The state equation of absorptive and dispersive optical bistability

1. Statement

N identical two-level atoms of transition frequency ω_a are coupled, each with strength g, to one resonator mode of frequency ω_c. A laser of frequency ω_L drives the mode through an input port. All frequencies are angular. The energy in the empty resonator decays at the rate κ, so its field amplitude decays at κ/2; the input port contributes κ₁ to κ. The population of the upper atomic level decays at the rate γ and the atomic coherence at the rate γ⊥. With n photons in the mode and an incident flux of Φ photons per unit time, define

saturation photon number: n_s = γγ⊥/(4g²),
cooperativity: C = Ng²/(κγ⊥),
atomic detuning: Δ = (ω_a − ω_L)/γ⊥,
resonator detuning: θ = 2(ω_c − ω_L)/κ,
internal intensity: X = x² = n/n_s,
drive intensity: Y = y² = 4κ₁Φ/(κ²n_s),

with x, y ≥ 0. Without pure dephasing γ⊥ = γ/2, and then n_s = γ²/(8g²), C = 2Ng²/(κγ) and Δ = 2(ω_a − ω_L)/γ. Under the premises of Section 2 the following statements hold.

(A) State equation. The steady states are in one-to-one correspondence with the solutions X ≥ 0 of

Y = X { [1 + 2C/(1 + Δ² + X)]² + [θ − 2CΔ/(1 + Δ² + X)]² }.  (1)

(B) Threshold. Put M = (1 + Δ²)(1 + θ²) and φ = arctan Δ + arctan θ, and let

C_c = 4√M cos³(φ/3).  (2)

For C ≤ C_c there is one steady state at each drive. For C > C_c the curve Y(X) rises, falls and rises again, and there is an interval of drives with three steady states. At C = C_c this interval shrinks to the critical point

X_c = (1 + Δ²)[4cos²(φ/3) − 1],  Y_c = M [4cos²(φ/3) − 1]³.  (3)

The smallest value of C_c is 4, reached at Δ = θ = 0.

(C) Absorptive bistability. For Δ = θ = 0 the state equation is

y = x [1 + 2C/(1 + x²)].  (4)

It has an interval with three solutions for C > 4, and its critical point is C = 4, x² = 3, y² = 27.

(D) Dispersive bistability. Put θ′ = θ − 2CΔ/(1 + Δ²) and η = 2CΔ/(1 + Δ²)². In the limit |Δ| → ∞ with C/Δ² → 0 and C/|Δ| → ∞, at fixed θ′ and ηX, the state equation becomes

Y = X [1 + (θ′ + ηX)²].  (5)

It has an interval with three solutions when |θ′| > √3 and θ′ and Δ have opposite signs.

(E) Stability. A steady state with dY/dX < 0 is unstable. A steady state with dY/dX > 0 is stable for all decay rates if Δ = θ = 0. At other detunings it is stable if γ is sufficiently small at fixed κ, γ⊥, C, Δ, θ and X. In these cases two of the three steady states are stable, which is the meaning of bistability.

2. Premises

P1. The field has one mode, with annihilation operator a and [a, a†] = 1. Its energy decay rate is κ = κ₁ + κ₂ + κ₀, where κ₂ belongs to an output port and κ₀ to internal loss.

P2. The atoms are at rest and have the same ω_a and the same real coupling g; a position-dependent phase of the mode is absorbed in the atomic states. Atom j has the lowering operator σ_j and the inversion Z_j = σ_j†σ_j − σ_jσ_j†. The atoms interact with one another through the mode alone. Each decays independently at the rate γ > 0 and has a pure dephasing rate γ_d ≥ 0, and γ⊥ = γ/2 + γ_d.

P3. The couplings are taken in the rotating-wave approximation, and the reservoirs are Markovian and carry no thermal excitation. The drive is a coherent wave of constant amplitude b = √Φ, chosen real. With α = ⟨a⟩, the input–output relations give the amplitude √κ₁ α − b for the reflected wave and √κ₂ α for the transmitted wave.

P4. Mean field: the expectation value of a product of a field operator and an atomic operator is replaced by the product of the expectation values. The photon number is n = |α|², and each outgoing flux is the squared modulus of its amplitude.

In the frame rotating at ω_L, premises P1 to P3 are expressed by the Hamiltonian

H/ħ = (ω_c − ω_L) a†a + Σ_j [(ω_a − ω_L) σ_j†σ_j + g(a†σ_j + aσ_j†)] + i√κ₁ b (a† − a)  (6)

and the master equation for the density operator ρ,

dρ/dt = −(i/ħ)[H, ρ] + κ ℒ[a]ρ + Σ_j { γ ℒ[σ_j]ρ + (γ_d/2) ℒ[Z_j]ρ },  (7)

where ℒ[A]ρ = AρA† − ½(A†Aρ + ρA†A).

3. The Maxwell–Bloch equations

Multiply (7) by an operator O and take the trace. Because the trace is cyclic, the Hamiltonian contributes −(i/ħ)⟨[O, H]⟩ to d⟨O⟩/dt, and each ℒ[A] contributes its rate times ⟨A†OA − ½(A†AO + OA†A)⟩.

The atomic commutators are [σ_j, σ_j†] = −Z_j, [Z_j, σ_j] = −2σ_j and [Z_j, σ_j†] = 2σ_j†; operators of different atoms commute. Hence

[a, H]/ħ = (ω_c − ω_L) a + g Σ_j σ_j + i√κ₁ b,
[σ_j, H]/ħ = (ω_a − ω_L) σ_j − g a Z_j,
[Z_j, H]/ħ = −2g (a†σ_j − aσ_j†).

In the damping terms, A = a turns O = a into −a/2. The operator A = σ_j turns σ_j into −σ_j/2 and Z_j into −(1 + Z_j). The operator A = Z_j turns σ_j into −2σ_j and Z_j into zero. The coherence therefore decays at γ/2 + γ_d = γ⊥.

Write s_j = ⟨σ_j⟩ and w_j = ⟨Z_j⟩. By P4, ⟨aZ_j⟩ = αw_j and ⟨a†σ_j⟩ = α*s_j, where the star denotes complex conjugation. The equations then close:

dα/dt = −(κ/2)(1 + iθ) α − ig Σ_j s_j + √κ₁ b,  (8a)
ds_j/dt = −γ⊥(1 + iΔ) s_j + igαw_j,  (8b)
dw_j/dt = −γ(1 + w_j) + 2ig(α*s_j − αs_j*).  (8c)

Introduce a scaled field ξ, a scaled polarisation p_j and the population difference m_j, which is 1 in the ground state:

α = √n_s ξ,  s_j = −(i/2)√(γ/γ⊥) p_j,  w_j = −m_j.

Then |ξ|² = X. The definition of n_s gives g√n_s = ½√(γγ⊥). With this, the coupling term of (8b) becomes γ⊥ξm_j in the equation for p_j, and the coupling term of (8c) equals γ Re(ξ*p_j). In (8a), after division by √n_s, the atomic term is −(Ng²/γ⊥)p = −κCp, where p is the average of the p_j. The drive term is √(κ₁/n_s) b = (κ/2)y. With the abbreviation k = κ/2,

dξ/dt = k [y − (1 + iθ)ξ − 2Cp],  (9a)
dp_j/dt = γ⊥ [ξm_j − (1 + iΔ)p_j],  (9b)
dm_j/dt = γ [1 − m_j − Re(ξ*p_j)].  (9c)

Differences between atoms die out. For two atoms j and l, the differences p′ = p_j − p_l and m′ = m_j − m_l obey (9b) and (9c) without the constant term. For W = |p′|²/γ⊥ + m′²/γ the terms containing ξ cancel in the time derivative, leaving

dW/dt = −2|p′|² − 2m′² ≤ −2 min(γ, γ⊥) W.

Thus W decays exponentially, whatever ξ(t) is. In a steady state all atoms have the same p and m, and perturbations that distinguish between atoms cannot destabilise it. The index j is dropped from here on.

4. Proof of the state equation (A)

Set the time derivatives in (9) to zero. Equation (9b) gives p = ξm/(1 + iΔ), so that Re(ξ*p) = Xm/(1 + Δ²). Equation (9c) then reads 1 = m[1 + X/(1 + Δ²)]. With D = 1 + Δ² + X the solution is

m = (1 + Δ²)/D,  p = (1 − iΔ) ξ/D.  (10)

The upper-level population of an atom is (1 − m)/2 = X/(2D). For Δ = 0 and n = n_s the population difference is half its ground-state value, which gives n_s its meaning.

Insert p into (9a):

y = ξ F(X),  F(X) = 1 + 2C/D + i(θ − 2CΔ/D).  (11)

The squared modulus of (11) is Y = X|F(X)|², which is (1).

Conversely, let X solve (1). Since Re F ≥ 1, F does not vanish, and ξ = y/F(X) has |ξ|² = X. This ξ and the values (10) make all three right-hand sides of (9) zero. Each solution of (1) therefore gives one steady state, which proves (A).

For C = 0 and θ = 0, equation (1) reduces to X = Y. Thus n_sY is the number of photons that the same drive would maintain in the empty resonator at resonance.

5. Transmission and photon balance

By P3 and P4 the transmitted flux is κ₂n = κ₂n_sX, while the incident flux is Φ = κ²n_sY/(4κ₁). Their ratio is the transmission

T = (4κ₁κ₂/κ²) X/Y = (4κ₁κ₂/κ²)/|F(X)|².  (12)

So (1) is, up to constant factors, the relation between incident and transmitted power.

The incident flux minus the reflected flux is b² − |√κ₁ α − b|² = 2√κ₁ b Re α − κ₁n. In unscaled form (11) reads √κ₁ b = (κ/2)αF. Multiplying by 2α* and taking the real part gives 2√κ₁ b Re α = κn(1 + 2C/D). The definitions of C and n_s give 2Cκn_s = Nγ/2. Together these yield

Φ − |√κ₁ α − b|² = κ₂n + κ₀n + Nγ X/(2D).

The photons that are not reflected are transmitted, lost in the resonator, or absorbed by the atoms, and the last term is γ times the number of excited atoms. The term 2C/D in Re F is therefore the saturable absorption. The term −2CΔ/D in Im F adds to θ, so it is a saturable shift of the resonator frequency, the dispersion of the atoms.

6. Proof of the threshold condition (B)

Define

v = 1 + X/(1 + Δ²),  G = 2C/√M.

Then D = (1 + Δ²)v, and X ≥ 0 corresponds to v ≥ 1. Since (1 + iΔ)(1 + iθ) = √M exp(iφ), with |φ| < π, equation (11) factorises:

F = (1 + iθ) [1 + G exp(−iφ)/v].  (13)

Multiplying |F|² by X = (1 + Δ²)(v − 1) gives

Y/M = (v − 1)(1 + 2G cos φ/v + G²/v²) = v − 1 + 2G cos φ + Q/v − G²/v²,

where Q = G² − 2G cos φ. Differentiation with dv/dX = 1/(1 + Δ²) gives

dY/dX = (1 + θ²) h(v)/v³,  h(v) = v³ − Qv + 2G².  (14)

The slope of the state curve has the sign of the cubic h. At the lower end of the range, h(1) = |1 + G exp(−iφ)|², which is positive because |φ| < π. The derivative is h′(v) = 3v² − Q.

If Q ≤ 3, h increases for v > 1 and stays positive. This covers every G ≤ 1, for which Q < G(G + 2) ≤ 3.

If Q > 3, h has its minimum at r = √(Q/3) > 1, and h(r) = 2(G² − r³). The minimum is negative when r > G^(2/3), that is, when Q > 3G^(4/3). For G > 1 this last inequality itself implies Q > 3. Hence h takes negative values in v > 1 if and only if G > 1 and Q > 3G^(4/3).

Put G = t³, so that Q = t³(t³ − 2cos φ). The two conditions become

t > 1,  t³ − 3t > 2cos φ.

The function t³ − 3t increases for t > 1, starting from −2. By the identity 4cos³β − 3cos β = cos 3β it takes the value 2cos φ at

t_c = 2cos(φ/3),

and 1 < t_c ≤ 2 because |φ/3| < π/3. The conditions are therefore equivalent to G > t_c³. With C = G√M/2 this is C > C_c, with C_c given by (2).

The function Y(X) starts at zero and grows without bound, since Y ≥ X. For C ≤ C_c its slope is positive except at one point at most, so each drive has one steady state.

For C > C_c the function h, which is convex for v > 0, has two zeros v₋ < v₊ in v > 1. The substitution v = 2r cos β turns h = 0 into cos 3β = −G²/r³, so that

v± = 2r cos[(π ∓ ψ)/3],  ψ = arccos(G²/r³).  (15)

The turning points of the state curve are X± = (1 + Δ²)(v± − 1). The curve rises to a maximum Y↑ = Y(X₋), falls to a minimum Y↓ = Y(X₊), and rises again. These three parts are the lower, middle and upper branches, and each drive with Y↓ < Y < Y↑ has one steady state on each. The lower branch ends when the drive is raised to Y↑, and the upper branch ends when it is lowered to Y↓.

At C = C_c the two zeros merge at v = r = t_c², which gives X_c = (1 + Δ²)(t_c² − 1). There G/v = t_c and 2cos φ = t_c³ − 3t_c, so

1 + 2G cos φ/v + G²/v² = 1 + (t_c⁴ − 3t_c²) + t_c² = (t_c² − 1)².

Hence Y_c = M(t_c² − 1)³, and (3) follows.

To find the smallest threshold, write φ₁ = arctan Δ and φ₂ = arctan θ. Then √M = 1/(cos φ₁ cos φ₂), and

C_c = 4cos³[(φ₁ + φ₂)/3]/(cos φ₁ cos φ₂).

The logarithm of the cosine is strictly concave between −π/2 and π/2. Jensen's inequality for the three angles φ₁, φ₂ and 0 gives cos φ₁ cos φ₂ ≤ cos³[(φ₁ + φ₂)/3], with equality when the three angles coincide and strict inequality otherwise. Thus C_c ≥ 4, with equality at Δ = θ = 0. This completes the proof of (B).

7. The absorptive case (C)

For Δ = θ = 0, F is real and positive. Then ξ = x, and (11) is (4). Its slope is

dy/dx = 1 + 2C(1 − X)/(1 + X)².  (16)

The slope vanishes where X² − 2(C − 1)X + 2C + 1 = 0, that is, at

X± = C − 1 ± S,  S = √(C(C − 4)).  (17)

The roots are real, distinct and positive for C > 4, in agreement with (2) at M = 1 and φ = 0.

To obtain the drives at the turning points, use 1 + X± = C ± S and (C + S)(C − S) = 4C. These give 2C/(1 + X±) = (C ∓ S)/2, and therefore Y(X±) = (C − 1 ± S)(C + 2 ∓ S)²/4. Expanding with S² = C² − 4C,

Y↑ = ½[C² + 10C − 2 + (C − 4)S],  Y↓ = ½[C² + 10C − 2 − (C − 4)S].  (18)

The width of the interval is (C − 4)S. At C = 4 it vanishes, and (17) and (18) give X = 3 and Y = 27. This proves (C).

8. The dispersive case (D)

With D = (1 + Δ²)v and 1 − 1/v = X/[(1 + Δ²)v], the two parts of F can be written without approximation as

Re F = 1 + 2C/[(1 + Δ²)v],  Im F = θ′ + ηX/v.

Here θ′ is the resonator detuning including the shift caused by unsaturated atoms. Put z = ηX, so that v − 1 = z(1 + Δ²)/(2CΔ).

In the limit stated in (D), C/Δ² → 0 makes Re F tend to 1, and C/|Δ| → ∞ makes v tend to 1 at fixed z. Thus F → 1 + i(θ′ + z), which gives (5). The atomic absorption has dropped out, and the remaining nonlinearity is a shift of the resonance proportional to the intensity.

The slope of (5) is

dY/dX = 3z² + 4θ′z + 1 + θ′²,

with zeros at z = [−2θ′ ± √(θ′² − 3)]/3. They are real and distinct for |θ′| > √3. Their product is positive and their sum is −4θ′/3, so both have the sign of −θ′. Since X > 0, z must have the sign of η, which is that of Δ. Turning points therefore exist when |θ′| > √3 and θ′Δ < 0, as stated in (D). They merge at |θ′| = √3, where |η|X = 2/√3 and |η|Y = 8/(3√3).

9. Proof of the stability statement (E)

Small deviations δξ, δp and δm from a steady state obey the linearisation of (9):

d(δξ)/dt = −k [(1 + iθ)δξ + 2C δp],
d(δp)/dt = −γ⊥ [(1 + iΔ)δp − m δξ − ξ δm],  (19)
d(δm)/dt = −γ [δm + Re(ξ* δp) + Re(p* δξ)].

These are five real equations, with a real coefficient matrix J. By Lyapunov's linearisation theorem the steady state is asymptotically stable if all eigenvalues λ of J have negative real parts, and unstable if one has a positive real part. The eigenvalues are the roots of χ(λ) = det(λ − J).

Falling branch. The value χ(0) = det(−J) is the determinant of the atomic block of −J times that of its Schur complement. In the variables Re δp, Im δp and δm, the atomic block has the rows

γ⊥(1, −Δ, −Re ξ),  γ⊥(Δ, 1, −Im ξ),  γ(Re ξ, Im ξ, 1),

and its determinant is γγ⊥²D.

The Schur complement is the matrix left in the field equation when δp and δm are eliminated by their own stationary equations. That elimination is the linearised form of the step that led to (10) and (11). The complement is therefore k times the Jacobian matrix of the map ξ → ξF(|ξ|²) of the plane.

This map takes the radius x to the radius y = x|F| and adds to the polar angle an amount that depends on x alone. It multiplies areas by (y/x)(dy/dx) = dY/dX. Hence

χ(0) = k²γγ⊥²D dY/dX.  (20)

If dY/dX < 0, then χ(0) < 0, while χ(λ) → +∞ as λ → +∞. So χ has a positive real root, and the steady state is unstable.

Rising branches at Δ = θ = 0. Here ξ = x, m = 1/(1 + X) and p = xm are real, and (19) separates into two sets. The imaginary parts of δξ and δp give

λ² + (k + γ⊥)λ + kγ⊥(1 + 2Cm) = 0.

The coefficients are positive, so both roots have negative real parts. The real parts of δξ and δp, together with δm, give

(λ + k)[(λ + γ⊥)(λ + γ) + γγ⊥X] + 2Ckγ⊥m[λ + γ(1 − X)] = 0.

Multiplied out, this is

λ³ + c₂λ² + c₁λ + c₀ = 0,  (21)

with the coefficients

c₂ = k + γ⊥ + γ,
c₁ = k(γ⊥ + γ) + γγ⊥(1 + X) + 2Ckγ⊥/(1 + X),
c₀ = kγγ⊥(1 + X) dy/dx,

where (16) has been used in c₀. By the Routh–Hurwitz criterion, all roots of a real cubic of this form have negative real parts if c₂ > 0, c₀ > 0 and c₂c₁ > c₀. The first condition is satisfied. So is the third, because

c₂c₁ − c₀ = (γ⊥ + γ)[kc₂ + γγ⊥(1 + X)] + 2Ckγ⊥(k + γ⊥ + γX)/(1 + X)

is a sum of positive terms. The remaining condition, c₀ > 0, is dy/dx > 0. Both rising branches are therefore stable for all decay rates.

Rising branches at any detuning, for small γ. At fixed C, Δ, θ and X the scaled steady state does not depend on γ, and γ enters J as a factor of the last row. At γ = 0 that row vanishes. The eigenvalues are then zero and the four eigenvalues of the first two equations of (19) with δm = 0. For those two equations,

d/dt (m|δξ|²/k + 2C|δp|²/γ⊥) = −2m|δξ|² − 4C|δp|²,

since the cross terms cancel. As m > 0, the four eigenvalues have negative real parts. Their product is the determinant of the real form of the two complex equations, which is the squared modulus of the complex determinant:

k²γ⊥² |(1 + iθ)(1 + iΔ) + 2Cm|² = k²γ⊥²(1 + Δ²)|F|².

Eigenvalues depend continuously on γ, so these four keep negative real parts for sufficiently small γ. The fifth, λ_s, starts from a simple zero; it is therefore real and analytic in γ near γ = 0. The product of all five is −χ(0). Dividing by the product of the four and using (20),

λ_s = −γ v (dY/dX)/|F|² + O(γ²).  (22)

On a rising branch λ_s is negative for sufficiently small γ, and the state is stable. This completes the proof of (E).

10. Numerical illustration: a model of Er:Y₂SiO₅ in a resonator

Model an Er:Y₂SiO₅ crystal in a two-port optical resonator by N identical two-level ions that satisfy P1 to P4. All the following parameters are assumed, and the results are those of the model:

vacuum wavelength of the laser: 1540 nm,
number of ions: N = 2 × 10⁹,
coupling: g/2π = 100 Hz,
population decay rate: γ = 100 s⁻¹,
coherence decay rate: γ⊥ = 10⁶ s⁻¹,
resonator linewidth: κ/2π = 10 MHz, with κ₁ = κ₂ = κ/2 and κ₀ = 0.

The definitions of Section 1 give C = 12.6 and n_s = 63.3. The incident power is P = ħω_LΦ = P₀Y, where

P₀ = ħω_Lκ²n_s/(4κ₁) = 0.257 nW.

At Δ = θ = 0 the model is bistable, since C > 4. By (17) the turning points are X₋ = 1.19 and X₊ = 21.9. By (18) the lower branch ends at Y↑ = 185, an incident power of 47.5 nW. The upper branch ends at Y↓ = 96.3, an incident power of 24.7 nW.

A power of 35 nW lies between these limits and corresponds to Y = 136. The table lists the three solutions of (1), with the transmission from (12), the upper-level population X/(2D), and λ_s from the leading term of (22).

Branch | X | Photon number n | Transmission T | Upper-level population | λ_s (s⁻¹)
lower | 0.359 | 22.7 | 0.00263 | 0.132 | −67.8
middle | 4.81 | 305 | 0.0353 | 0.414 | 201
upper | 79.0 | 5000 | 0.579 | 0.494 | −4220

Each λ_s agrees with a root of the cubic (21) to within 1 percent. The middle state is unstable. The lower and upper states are stable, and at the same incident power their transmissions differ by a factor of 220.

Now detune the same model to Δ = 3 and θ = 1. The ionic transition then lies 477 kHz above the laser frequency, and the empty resonance lies 5 MHz above it. Equation (2) gives C_c = 8.45, which is below C. Equations (15) and (1) place the interval of three steady states between 25.8 nW and 32.8 nW. With the resonator detuning reversed, θ = −1, the threshold rises to C_c = 17.3. This exceeds C, and the model then has a single steady state at every incident power.

A falling part, the unstable middle branch, appears only in the two state curves with C > C_c: it is deep at Δ = θ = 0, shallow at Δ = 3, θ = 1, and absent at Δ = 3, θ = −1. The curves show the incident power P = P₀Y from (1) against the internal intensity X, on logarithmic axes, all at C = 12.6 and P₀ = 0.257 nW. The horizontal line at 35 nW cuts the resonant curve at the three states of the table, and each detuned curve only once.

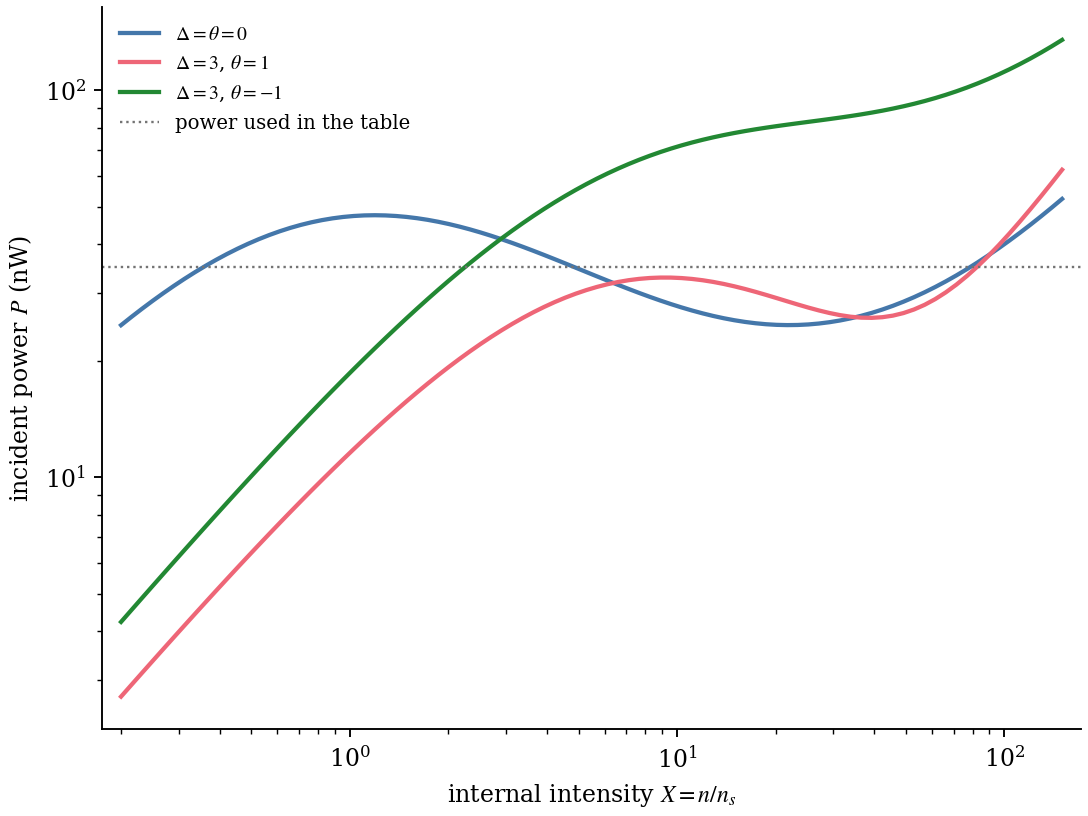

